# Why does Lorentzian smearing give an error linear in η and an infinite entropy?

**Question.** I get the occupation of a hydrogen level on an aluminium surface by integrating $-\mathrm{Im}\,\mathrm{Tr}\,G(E+i\eta)/\pi$ up to the Fermi level. I read this as smearing with a Lorentzian. Two things puzzle me. The occupation drifts in proportion to $\eta$, where I expected $\eta^2$ from a symmetric kernel. And when I put the Lorentzian into the smearing entropy $S=-\int t\,d(t)\,dt$, I get infinity. Have I made a mistake, or does the kernel do this? If it does, what is the coefficient of the drift?

---

**Answer.** The kernel does this. Its tails fall as $1/t^2$, so its second moment and its entropy both diverge. The drift at fixed Fermi level $\mu$ is

$$\delta N=\frac{\eta}{\pi}\,\mathrm{PV}\!\!\int\frac{D(\varepsilon)}{\varepsilon-\mu}\,d\varepsilon+o(\eta),$$

where PV is the Cauchy principal value. The derivation follows, and then the hydrogen level.

## 1. Premises and conventions

- The electrons are independent, with a Hermitian one-electron Hamiltonian $H$ and $G(z)=(z-H)^{-1}$.
- $D(\varepsilon)\ge 0$ is the density of states, spin included. Its total weight $M=\int D\,d\varepsilon$ is finite, as in a finite basis or in a projection on one orbital. The trace runs over the same states or the same projection.
- Near the Fermi level, for $|\varepsilon-\mu|\le a$, $D$ is continuously differentiable. Farther away it may contain discrete levels, whose integrals are then sums.
- $\mu$ is held fixed, and $\eta>0$ is an energy.
- The kernel and the occupation are
$$d(t)=\frac{1}{\pi(1+t^2)},\qquad f(x)=\int_{-\infty}^{x}d(t)\,dt=\frac12+\frac{\arctan x}{\pi},\qquad x=\frac{\mu-\varepsilon}{\eta}.$$

The unsmeared count is $N_0=\int_{-\infty}^{\mu}D\,d\varepsilon$, and $\delta N=N_\eta-N_0$ is the error of the smeared count $N_\eta$.

## 2. The Green function contains the smearing

In the eigenbasis of $H$,

$$\mathrm{Tr}\,G(E+i\eta)=\int\frac{D(\varepsilon)}{E-\varepsilon+i\eta}\,d\varepsilon .$$

The imaginary part of the fraction $1/(E-\varepsilon+i\eta)$ is $-\eta/[(E-\varepsilon)^2+\eta^2]$. Therefore

$$D_\eta(E)\equiv-\frac1\pi\,\mathrm{Im}\,\mathrm{Tr}\,G(E+i\eta)=\int D(\varepsilon)\,\frac1\eta\,d\!\left(\frac{E-\varepsilon}{\eta}\right)d\varepsilon .$$

This is $D$ convolved with a Lorentzian of half width $\eta$ at half maximum. Now integrate up to $\mu$. The integrand is non-negative, so the order of integration may be exchanged, and the substitution $t=(E-\varepsilon)/\eta$ gives

$$N_\eta=\int_{-\infty}^{\mu}D_\eta(E)\,dE=\int D(\varepsilon)\,f\!\left(\frac{\mu-\varepsilon}{\eta}\right)d\varepsilon .$$

Your integral is thus the electron count with Lorentzian occupations.

## 3. Why the expected η² is missing

Let $N(E)=\int_{-\infty}^{E}D\,d\varepsilon$. For any even, normalised, non-negative kernel, the same count can be written as $N_\eta=\int d(t)\,N(\mu-\eta t)\,dt$. Pairing $t$ with $-t$ gives

$$\delta N=\int_0^\infty d(t)\,\big[N(\mu+\eta t)+N(\mu-\eta t)-2N(\mu)\big]\,dt .$$

Suppose for this paragraph that $D'$ is continuous and bounded everywhere. The bracket is then at most a constant times $\eta^2t^2$, and divided by $\eta^2$ it tends to $t^2D'(\mu)$. If the second moment $M_2=\int t^2d(t)\,dt$ is finite, dominated convergence yields

$$\delta N=\tfrac12M_2D'(\mu)\,\eta^2+o(\eta^2).$$

This is the quadratic law you expected, and it needs a finite $M_2$. For the Lorentzian, $t^2/(1+t^2)=1-1/(1+t^2)$, so

$$\int_{-L}^{L}t^2d(t)\,dt=\frac{2}{\pi}\,(L-\arctan L)\;\longrightarrow\;\infty\qquad(L\to\infty).$$

The premise fails, and the small-$\eta$ behaviour has to be found without this expansion.

## 4. The linear error

Put $u=\varepsilon-\mu$ and compare the smeared occupation with the step $\theta(-u)$.

For $u>0$ the step is 0, and the identity $\arctan y+\arctan(1/y)=\pi/2$ for $y>0$ gives

$$f(-u/\eta)=\frac12-\frac1\pi\arctan\frac{u}{\eta}=\frac1\pi\arctan\frac{\eta}{u}.$$

For $u<0$ the step is 1, and the same identity gives

$$f(-u/\eta)-1=-\frac1\pi\arctan\frac{\eta}{|u|}=\frac1\pi\arctan\frac{\eta}{u}.$$

One formula covers both sides:

$$\boxed{\;\delta N=\frac1\pi\int D(\mu+u)\,\arctan\frac{\eta}{u}\,du\;}$$

No expansion has been made so far. Divide by $\eta$ and split the integral at $|u|=a$.

**Outer part, $|u|>a$.** Since $|\arctan y|\le|y|$, the integrand divided by $\eta$ is bounded by $D(\mu+u)/a$, which is integrable. It tends to $D(\mu+u)/u$ as $\eta\to0$. Dominated convergence allows the limit inside the integral.

**Inner part, $|u|\le a$.** The arctangent is odd in $u$, so this part equals

$$\int_0^a\big[D(\mu+u)-D(\mu-u)\big]\,\frac1\eta\arctan\frac{\eta}{u}\,du .$$

With $\kappa=2\max|D'|$ on the interval, the bracket is at most $\kappa u$ in magnitude, and the remaining factor is at most $1/u$. The integrand is bounded by $\kappa$ and tends to $[D(\mu+u)-D(\mu-u)]/u$. Dominated convergence applies again.

The two limits add up to the principal value

$$C\equiv\mathrm{PV}\!\!\int\frac{D(\varepsilon)}{\varepsilon-\mu}\,d\varepsilon,\qquad\text{so that}\qquad \delta N=\frac{\eta}{\pi}\,C+o(\eta).$$

The sign has a direct reading. States above $\mu$ gain charge through the tail and count positively; states below $\mu$ lose charge and count negatively. If $D$ is symmetric about $\mu$, the boxed integrand is odd and $\delta N$ vanishes for every $\eta$.

## 5. Reading the coefficient from the same Green function

For $\eta>0$, differentiate the occupation with respect to $\eta$:

$$\frac{\partial}{\partial\eta}\,\frac1\pi\arctan\frac{\mu-\varepsilon}{\eta}=-\frac1\pi\,\frac{\mu-\varepsilon}{(\mu-\varepsilon)^2+\eta^2}.$$

The last fraction is the real part of $1/(\mu-\varepsilon+i\eta)$. Its magnitude is at most $1/(2\eta)$, so on any range of $\eta$ bounded away from zero the differentiation may be taken under the integral:

$$\frac{dN_\eta}{d\eta}=-\frac1\pi\,\mathrm{Re}\,\mathrm{Tr}\,G(\mu+i\eta).$$

As $\eta\to0$ the real part tends to $-C$. To see this, write it as $-\int D(\mu+u)\,u/(u^2+\eta^2)\,du$ and repeat the split of section 4. The bounds are again $D/a$ outside and $\kappa$ inside.

It follows that the linear term can be removed with a quantity taken at the same complex energy:

$$N_\eta+\frac{\eta}{\pi}\,\mathrm{Re}\,\mathrm{Tr}\,G(\mu+i\eta)=N_0+o(\eta).$$

## 6. The divergent entropy

**Where the formula comes from.** Let $S$ be dimensionless and consider discrete levels $\varepsilon_i$ with the functional $\sum_i[\varepsilon_if(x_i)-\eta S(x_i)]$ at fixed electron number. With $\mu$ as the Lagrange multiplier, stationarity in each $x_i$ reads

$$(\varepsilon_i-\mu)f'(x_i)-\eta S'(x_i)=0 .$$

The solution is to be $x_i=(\mu-\varepsilon_i)/\eta$, which requires $S'(x)=-x f'(x)=-x\,d(x)$. Demanding $S=0$ for an empty level, $x\to-\infty$, gives your formula

$$S(x)=-\int_{-\infty}^{x}t\,d(t)\,dt .$$

**Its value.** Start the integral at $-L$:

$$S_L(x)=-\frac1\pi\int_{-L}^{x}\frac{t\,dt}{1+t^2}=\frac{1}{2\pi}\ln\frac{1+L^2}{1+x^2}.$$

For every fixed $x$ this grows without bound as $L\to\infty$. Each level therefore has infinite entropy, however far it lies from $\mu$.

**The same infinity in the band energy.** For one level at $\varepsilon$, set $E=\varepsilon+\eta t$ and integrate the energy over its smeared density, from $t=-L$ up to $\mu$:

$$\int_{-L}^{x}(\varepsilon+\eta t)\,d(t)\,dt=\varepsilon\,[f(x)-f(-L)]-\eta S_L(x)\;\longrightarrow\;-\infty .$$

So $\int^{\mu}E\,D_\eta(E)\,dE$ has no finite value, although $\int^{\mu}D_\eta(E)\,dE$ has one.

**What remains finite.** The divergent part of $S_L(x)$ does not depend on $x$. Measured from a half-filled level, the entropy is

$$S_L(x)-S_L(0)=-\frac{1}{2\pi}\ln(1+x^2)=\frac1\pi\ln\sin(\pi f),$$

because $\sin(\pi f)=\cos(\arctan x)=1/\sqrt{1+x^2}$. For a finite number of levels, one can then use

$$A=\sum_i\Big[\varepsilon_if_i-\frac{\eta}{\pi}\ln\sin(\pi f_i)\Big].$$

Its stationarity condition at fixed $\sum_i f_i$ is $\varepsilon_i-\eta\cot(\pi f_i)=\mu$. Since $\cot(\pi/2+\arctan x)=-x$, this returns the Lorentzian occupations. The second derivative $\pi\eta/\sin^2(\pi f_i)$ is positive, so the stationary point is a minimum.

The price is a shifted zero: the term $-(\eta/\pi)\ln\sin(\pi f_i)$ tends to $+\infty$ for an empty or a full level. No additive constant can make the entropy vanish there and stay finite at half filling.

**Energy without the entropy term.** The energy relative to $\mu$ also errs at first order. With the result of section 4, its change from the step occupation is

$$\frac1\pi\int D(\mu+u)\,u\arctan\frac{\eta}{u}\,du=\frac{\eta M}{\pi}+o(\eta).$$

Here $|u\arctan(\eta/u)|\le\eta$ provides the bound for dominated convergence, and $u\arctan(\eta/u)/\eta\to1$ for $u\ne0$ provides the limit. The coefficient contains the total weight $M$, so for a trace over the whole basis it grows with the number of basis states.

## 7. One adsorbate level on a metal

Take one orbital $a$ of energy $\varepsilon_a$ with two spin directions. It couples by $V_k$ to metal states $k$ of energy $\varepsilon_k$. The basis is orthonormal, and the metal states are not coupled to one another. The equation $(z-H)G=1$ gives, for each spin,

$$(z-\varepsilon_a)G_{aa}-\sum_kV_k^*G_{ka}=1,\qquad (z-\varepsilon_k)G_{ka}-V_kG_{aa}=0 .$$

Eliminating $G_{ka}$,

$$G_{aa}(z)=\frac{1}{z-\varepsilon_a-\sum_k|V_k|^2/(z-\varepsilon_k)} .$$

Now make the wide-band assumption: $\Delta=\pi\sum_k|V_k|^2\delta(\varepsilon-\varepsilon_k)$ is independent of $\varepsilon$ on $[-W,W]$, and $W\to\infty$. For $\mathrm{Im}\,z>0$ the sum becomes

$$\frac{\Delta}{\pi}\int_{-W}^{W}\frac{d\varepsilon}{z-\varepsilon}=\frac{\Delta}{\pi}\big[\ln(z+W)-\ln(z-W)\big]\;\longrightarrow\;-i\Delta,$$

since the phase of $z+W$ tends to 0 and that of $z-W$ to $\pi$. Hence $G_{aa}(E+i\eta)=1/[E-\varepsilon_a+i(\Delta+\eta)]$.

The projected density at $\eta\to0$ is

$$D_a(E)=\frac{2}{\pi}\,\frac{\Delta}{(E-\varepsilon_a)^2+\Delta^2},$$

with a weight $M$ of two and a continuous derivative, so sections 2 to 5 apply to it. At finite $\eta$ the width $\Delta$ is replaced by $\Delta+\eta$: the smearing acts as additional coupling to the metal. With $b=\mu-\varepsilon_a$, integration up to $\mu$ gives

$$N_\eta=1+\frac2\pi\arctan\frac{b}{\Delta+\eta}.$$

The projected trace is twice $G_{aa}$. Section 5 then gives $C=-2\,\mathrm{Re}\,G_{aa}(\mu+i0)=-2b/(b^2+\Delta^2)$, and therefore

$$\delta N=-\frac{2\eta}{\pi}\,\frac{b}{b^2+\Delta^2}+o(\eta).$$

Differentiating the closed form of $N_\eta$ at $\eta=0$ gives the same slope. A level below $\mu$ ($b>0$) loses charge, and a level above $\mu$ gains it.

## 8. Numbers for hydrogen on aluminium

Count energies from the vacuum level outside the clean cube face, with Miller indices $(1\,0\,0)$. The work function is 4.31 eV (compiled value, Tran 2019), which puts $\mu$ that far below vacuum. The model places the hydrogen level at an assumed 6.0 eV below vacuum and gives it an assumed half width $\Delta$ of 1.0 eV. Then $b$ is 1.69 eV. The chosen broadening $\eta$ is 0.1 eV.

| Quantity | Value |
|---|---|
| Electrons in the level, $N_0$ | 1.6599 |
| Electrons with smearing, $N_\eta$ | 1.6327 |
| Error $\delta N$ from the closed form | −0.0272 |
| Error from the linear formula | −0.0279 |
| $N_\eta$ after the correction of section 5 | 1.6591 |

The linear formula differs from the error of this model by 2.7 percent. The correction leaves less than a tenth of the error.

The broadening $\eta$ is varied in the plot of the occupation error, with $b$ fixed at 1.69 eV and $\Delta$ at 1.0 eV. The closed form leaves zero along the straight line of the linear formula and then bends away from it towards smaller errors. After the correction of section 5 the curve starts flat and stays much closer to zero.

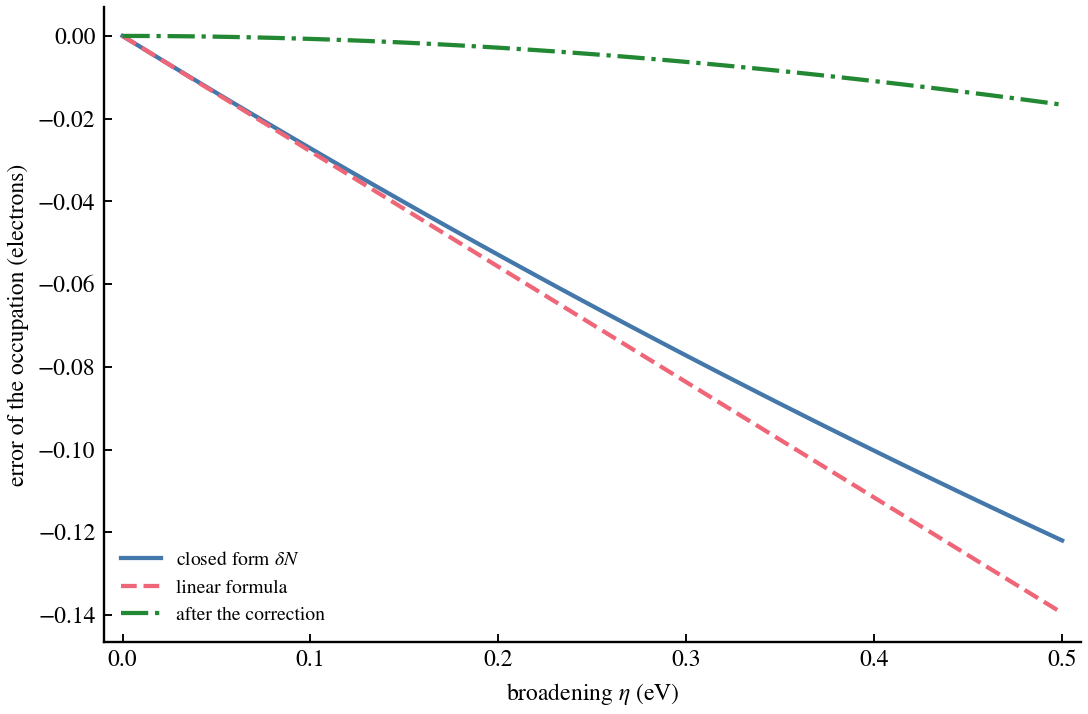

The entropy term has no such limit. Raising the cutoff from $L$ to $\lambda L$ adds $(1/2\pi)\ln[(1+\lambda^2L^2)/(1+L^2)]$ to $S_L$ for each unit of weight, which tends to $(\ln\lambda)/\pi$ for large $L$. For the two spin directions together, every further factor of ten in $L$ then lowers $-\eta S$ by 0.147 eV. The occupation of the hydrogen level thus converges linearly as $\eta\to0$, while its entropy is infinite at every $\eta>0$.